\section*{Collection across a vertical grain boundary}

\paragraph{What is assumed.}
The collection probability $\varphi$ is the fraction of the minority carriers generated at a point that reach the junction. Its profile near a grain boundary follows from four premises, which are also the range of validity of the result.

\begin{enumerate}
\item The absorber is a field-free half-space $z>0$ in a steady state at low injection. Minority carriers, of excess density $n$, have a diffusion coefficient $D$ and a lifetime $\tau$ that are constant and the same in both grains. The diffusion length is $L=\sqrt{D\tau}$.
\item The junction plane $z=0$, the edge of the depletion region, is a perfect sink: $n=0$ there, and every carrier that arrives is collected. Generation at $z<0$ is not counted.
\item The boundary is the single plane $x=0$. It has no thickness, no field and no conduction along itself. The density is continuous across it, and it removes $vn$ carriers per unit area and time. The constant $v\ge0$ counts both faces together.
\item The generation rate $g$ per unit volume has a finite total, and $n$ and its gradient fall off fast enough at large distances for surface terms at infinity to vanish.
\end{enumerate}

The carrier balance is then
\begin{equation}
D\nabla^2 n-\frac{n}{\tau}-v\,\delta(x)\,n=-g,\qquad n\big|_{z=0}=0 .
\label{eq:forward}
\end{equation}
The particle flux is $-D\nabla n$ and the junction lies in the direction $-z$, so the number of carriers collected per unit time is
\begin{equation}
J=\iint D\,\partial_z n\big|_{z=0}\,dx\,dy .
\label{eq:rate}
\end{equation}

\paragraph{Why a probability obeys a diffusion equation.}
Let $\varphi$ be a bounded, continuous solution of the source-free problem
\begin{equation}
D\nabla^2\varphi-\frac{\varphi}{\tau}-v\,\delta(x)\,\varphi=0,\qquad \varphi\big|_{z=0}=1 .
\label{eq:adjoint}
\end{equation}
Multiply \eqref{eq:forward} by $\varphi$ and \eqref{eq:adjoint} by $n$, and subtract. The lifetime terms cancel. So do the boundary terms, because both functions are continuous at $x=0$. What remains is
\begin{equation}
D\,\nabla\cdot(\varphi\nabla n-n\nabla\varphi)=-g\varphi .
\end{equation}
Integrate over the half-space with the divergence theorem. On the junction the outward normal is $-\hat z$, while $n=0$ and $\varphi=1$, so the left side gives $-J$. Hence
\begin{equation}
J=\int g\,\varphi\,dV .
\label{eq:recip}
\end{equation}
For a point source of unit strength, $J$ equals $\varphi$ at the source, which identifies $\varphi$ as the collection probability.

Equation \eqref{eq:recip} also settles uniqueness. Two bounded solutions give the same $J$ for every $g$, so their difference vanishes. Since \eqref{eq:adjoint} is unchanged by a shift in $y$ and by the reflection $x\to-x$, its solution is independent of $y$ and even in $x$.

\paragraph{Where the factor 2 comes from.}
Integrate \eqref{eq:adjoint} over $-\epsilon<x<\epsilon$ and let $\epsilon\to0$. The second $x$ derivative and the delta function survive:
\begin{equation}
D\left[\partial_x\varphi(0^+,z)-\partial_x\varphi(0^-,z)\right]=v\,\varphi(0,z).
\end{equation}
The two slopes of an even function are opposite, so the bracket is twice the slope on the right. For $z>0$,
\begin{equation}
\partial_x\varphi(0^+,z)=s\,\varphi(0,z),\qquad s=\frac{v}{2D}.
\label{eq:robin}
\end{equation}
In terms of a velocity per face, $v_{\mathrm f}=v/2$, the same inverse length is $s=v_{\mathrm f}/D$.

\paragraph{Why the exponential is subtracted first.}
For $v=0$ the bounded solution of \eqref{eq:adjoint} is $e^{-z/L}$. Define the loss $u$ caused by the boundary through $\varphi=e^{-z/L}-u$. In the quadrant $x>0$, $z>0$ it obeys
\begin{equation}
\partial_x^2u+\partial_z^2u=\frac{u}{L^2},\qquad u(x,0)=0,
\label{eq:u}
\end{equation}
and \eqref{eq:robin} becomes
\begin{equation}
s\,u(0,z)-\partial_xu(0^+,z)=s\,e^{-z/L}.
\label{eq:ubc}
\end{equation}
The subtraction has moved the inhomogeneous condition from the junction to the grain boundary.

\paragraph{Why the transform is a sine transform.}
Take the pair
\begin{equation}
\tilde u(x,k)=\int_0^\infty u\sin kz\,dz,\qquad
u(x,z)=\frac{2}{\pi}\int_0^\infty\tilde u\sin kz\,dk .
\end{equation}
If $u$ and $\partial_zu$ decay with depth, two integrations by parts give
\begin{equation}
\int_0^\infty(\partial_z^2u)\sin kz\,dz=k\,u(x,0)-k^2\tilde u .
\end{equation}
The end term contains the value of $u$ at the junction, which is zero, and not its unknown slope. Equation \eqref{eq:u} thus reduces to
\begin{equation}
\partial_x^2\tilde u=m^2\tilde u,\qquad m=\sqrt{k^2+1/L^2}>0 .
\end{equation}
Boundedness excludes the growing solution, and evenness continues the other one to $x<0$, so $\tilde u=A(k)\,e^{-m|x|}$.

\paragraph{How the amplitude is fixed.}
The right side of \eqref{eq:ubc} needs the transform
\begin{equation}
\int_0^\infty e^{-z/L}\sin kz\,dz=\operatorname{Im}\frac{1}{1/L-ik}=\frac{k}{m^2}.
\label{eq:sine}
\end{equation}
The slope of $\tilde u$ at $x=0^+$ is $-mA$, so \eqref{eq:ubc} reads $(s+m)A=sk/m^2$. Solving for $A$ and inverting the transform gives the collection profile:
\begin{equation}
\boxed{\;\varphi(x,z)=e^{-z/L}-\frac{2}{\pi}\int_0^\infty\frac{k}{m^2}\,\frac{s}{s+m}\,e^{-m|x|}\sin kz\,dk\;}
\label{eq:result}
\end{equation}
Here $k/m^2$ is the amplitude of one sine component of the undisturbed profile, $s/(s+m)$ is the fraction of it removed at the boundary, and $1/m$ is the distance over which it recovers. The parameters $D$, $\tau$ and $v$ enter through $L$ and $s$, so a steady collection profile determines $D\tau$ and $v/D$; with $D$ or $\tau$ as a separate input, $v=2sD=2sL^2/\tau$ follows.

\paragraph{Why the integral does solve the problem.}
The construction supposed decay with depth, so the result needs a direct check. For finite $s$ we have $0\le A\le sk/m^3$, and $\int_0^\infty k\,m^{-3}dk=L$. The integral in \eqref{eq:result} therefore converges absolutely and uniformly, and $u$ is continuous, bounded and zero at $z=0$. For $x\ne0$ the factor $e^{-m|x|}$ permits differentiation under the integral, and each component satisfies \eqref{eq:u} because $m^2-k^2=1/L^2$.

For the condition on the boundary, invert \eqref{eq:sine}:
\begin{equation}
e^{-z/L}=\frac{2}{\pi}\int_0^\infty\frac{k}{m^2}\sin kz\,dk\qquad(z>0).
\label{eq:inverse}
\end{equation}
At $z=0$ this integral is 0 while the exponential is 1, which is the reason for keeping the exponential outside the integral in \eqref{eq:result}. For $z>0$ the two terms can be merged:
\begin{equation}
\varphi(0,z)=\frac{2}{\pi}\int_0^\infty\frac{k\sin kz}{m(s+m)}\,dk .
\label{eq:plane}
\end{equation}
Differentiating \eqref{eq:result} at $x>0$ gives this same integrand multiplied by $s\,e^{-mx}$. The integral \eqref{eq:plane} converges by Dirichlet's test, and $e^{-mx}$ is bounded and monotonic in $k$, so Abel's test allows the limit $x\to0^+$ under the integral. The slope tends to $s\,\varphi(0,z)$, as \eqref{eq:robin} demands.

\paragraph{Why an oscillating integrand gives a positive loss.}
Start from the known cosine transform
\begin{equation}
\int_0^\infty\frac{e^{-m\xi}}{m}\cos kz\,dk=K_0(r/L),\qquad r=\sqrt{\xi^2+z^2},\quad \xi>0,
\end{equation}
where $K_\nu$ is the modified Bessel function of the second kind. Differentiation with respect to $z$, with $K_0'=-K_1$, gives
\begin{equation}
P(\xi,z)\equiv\int_0^\infty\frac{k}{m}\,e^{-m\xi}\sin kz\,dk=\frac{z}{Lr}\,K_1(r/L).
\end{equation}
Next write
\begin{equation}
\frac{s}{m(s+m)}=\frac1m-\frac1{s+m}=\int_0^\infty\left(1-e^{-st}\right)e^{-mt}\,dt .
\end{equation}
Insert this in \eqref{eq:result} and exchange the integrations, which the absolute convergence permits:
\begin{equation}
u(x,z)=\frac{2}{\pi}\int_0^\infty\left(1-e^{-st}\right)P(|x|+t,z)\,dt .
\label{eq:real}
\end{equation}
For $z>0$ the kernel $P$ is positive and decreases with $\xi$. The loss is therefore positive for $v>0$, grows with $v$, and falls with distance from the boundary. Its upper bound is reached at $x=0$ as $s\to\infty$, where the integral becomes \eqref{eq:inverse}. Thus $0\le\varphi\le e^{-z/L}$, and a boundary with infinite $v$ lets no carrier generated on it be collected.

If $L\to\infty$ as well, then $K_1(r/L)\to L/r$ and $P\to z/r^2$, so
\begin{equation}
\varphi\to1-\frac{2}{\pi}\arctan\frac{z}{|x|}.
\end{equation}
The two sinks then share the carriers in proportion to angle, equally on the diagonal $z=|x|$.

\paragraph{From the profile to a line scan.}
Let a narrow light beam enter through the junction at position $x$ and generate carriers with the normalised depth distribution $\alpha e^{-\alpha z}$, where $\alpha$ is the absorption coefficient. By \eqref{eq:recip} the collected fraction is
\begin{equation}
\eta(x)=\int_0^\infty\alpha e^{-\alpha z}\varphi(x,z)\,dz=\eta_0\,[1-C(x)],\qquad
\eta_0=\frac{\alpha L}{1+\alpha L}.
\label{eq:eta}
\end{equation}
Here $\eta_0$ comes from the term $e^{-z/L}$, and $C$ is the contrast. Equation \eqref{eq:sine}, with $\alpha$ in place of $1/L$, does the remaining depth integral:
\begin{equation}
C(x)=\frac{2}{\pi\eta_0}\int_0^\infty\frac{\alpha k^2}{m^2(\alpha^2+k^2)}\,\frac{s}{s+m}\,e^{-m|x|}\,dk .
\label{eq:contrast}
\end{equation}
Three consequences follow. First, averaging \eqref{eq:robin} over depth gives $\eta'(0^+)=s\,\eta(0)$, so the scan has a cusp whose logarithmic slope is $s$. Second, \eqref{eq:contrast} is a sum of exponentials with positive weights and rates $m>1/L$, so the local decay length of the contrast is shorter than $L$ at every finite distance. Third, since $e^{-m|x|}$ integrates over all $x$ to $2/m$, the area under the contrast is
\begin{equation}
w=\int_{-\infty}^{\infty}C\,dx=\frac{4}{\pi\eta_0}\int_0^\infty\frac{\alpha k^2}{m^3(\alpha^2+k^2)}\,\frac{s}{s+m}\,dk .
\label{eq:width}
\end{equation}
Under uniform illumination the boundary costs as much current as a strip of width $w$ that collects nothing.

\paragraph{A boundary in a model CdTe absorber.}
Represent a polycrystalline CdTe absorber by the four premises and the assumed parameters $D$ = 2.5 cm$^2$/s, $\tau$ = 16 ns, $v$ = 500 m/s and $\alpha$ = 2 $\mu$m$^{-1}$. The numbers below belong to this model and are not properties of the material. They start from $L$ = 2 $\mu$m, $s$ = 1 $\mu$m$^{-1}$ and $\eta_0$ = 0.800.

The table gives $\varphi$ at the depth $z$ = 1 $\mu$m, from \eqref{eq:result} or, on the boundary, its equivalent \eqref{eq:real}. The line scan is from \eqref{eq:eta} and \eqref{eq:contrast}.

\begin{center}
\begin{tabular}{cccc}
\hline
$|x|$ ($\mu$m) & $\varphi$ & $\eta$ & $C$ (\%) \\
\hline
0 & 0.309 & 0.577 & 27.9 \\
1 & 0.506 & 0.749 & 6.34 \\
2 & 0.569 & 0.782 & 2.29 \\
4 & 0.599 & 0.797 & 0.435 \\
$\infty$ & 0.607 & 0.800 & 0 \\
\hline
\end{tabular}
\end{center}

A single exponential drawn through the contrasts at 1 and 2 $\mu$m has a decay length of 0.983 $\mu$m, shorter than $L$. Doubling $v$, which is the effect of reading the assumed velocity as a value per face, raises the central contrast from 27.9\% to 41.0\%, less than twofold because $s/(s+m)$ saturates. By \eqref{eq:width} the model boundary is equivalent to a dead strip of width $w$ = 0.402 $\mu$m, against 0.960 $\mu$m for $v\to\infty$.

The dip in the collected fraction $\eta$ deepens as $v$ grows, and reaches zero on the boundary only for $v\to\infty$. The curves show one side of the symmetric line scan \eqref{eq:eta} for the model value $v$ = 500 m/s, for a fifth of it, for twice it and for the infinite limit, with $D$, $\tau$ and $\alpha$ held at their model values. Each rises toward $\eta_0$ = 0.800 and makes up most of its loss within one diffusion length, $L$ = 2 $\mu$m.

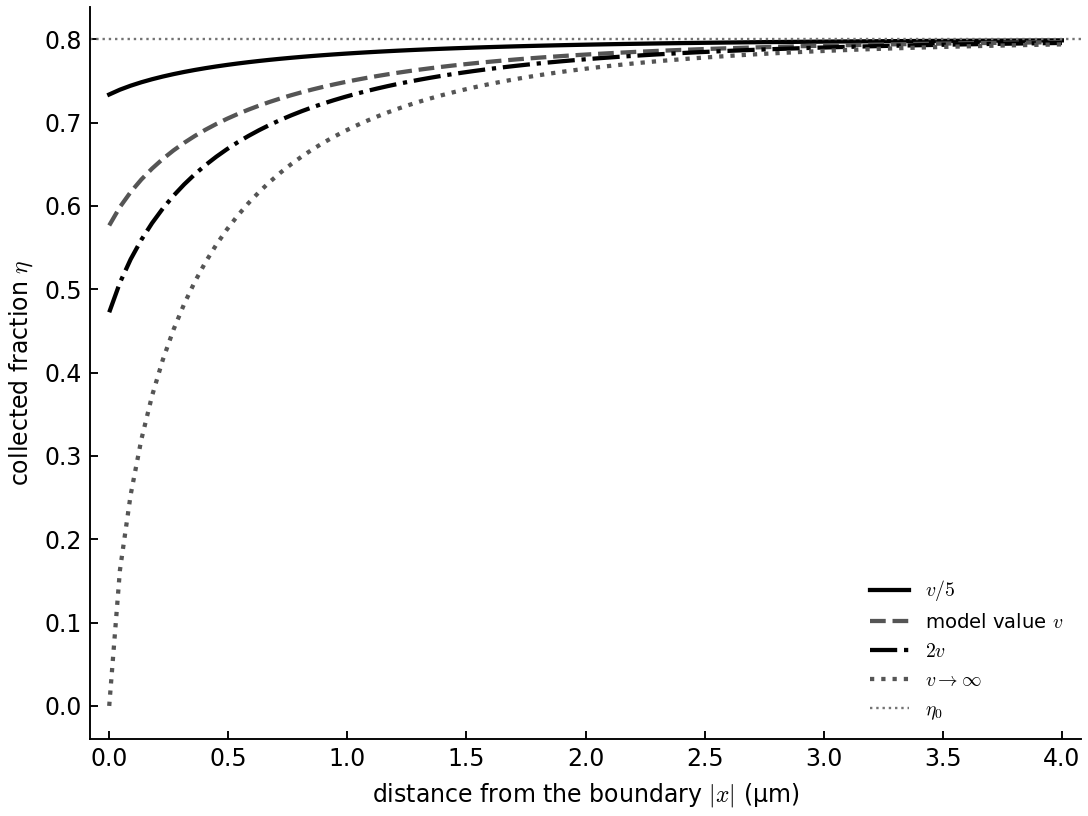

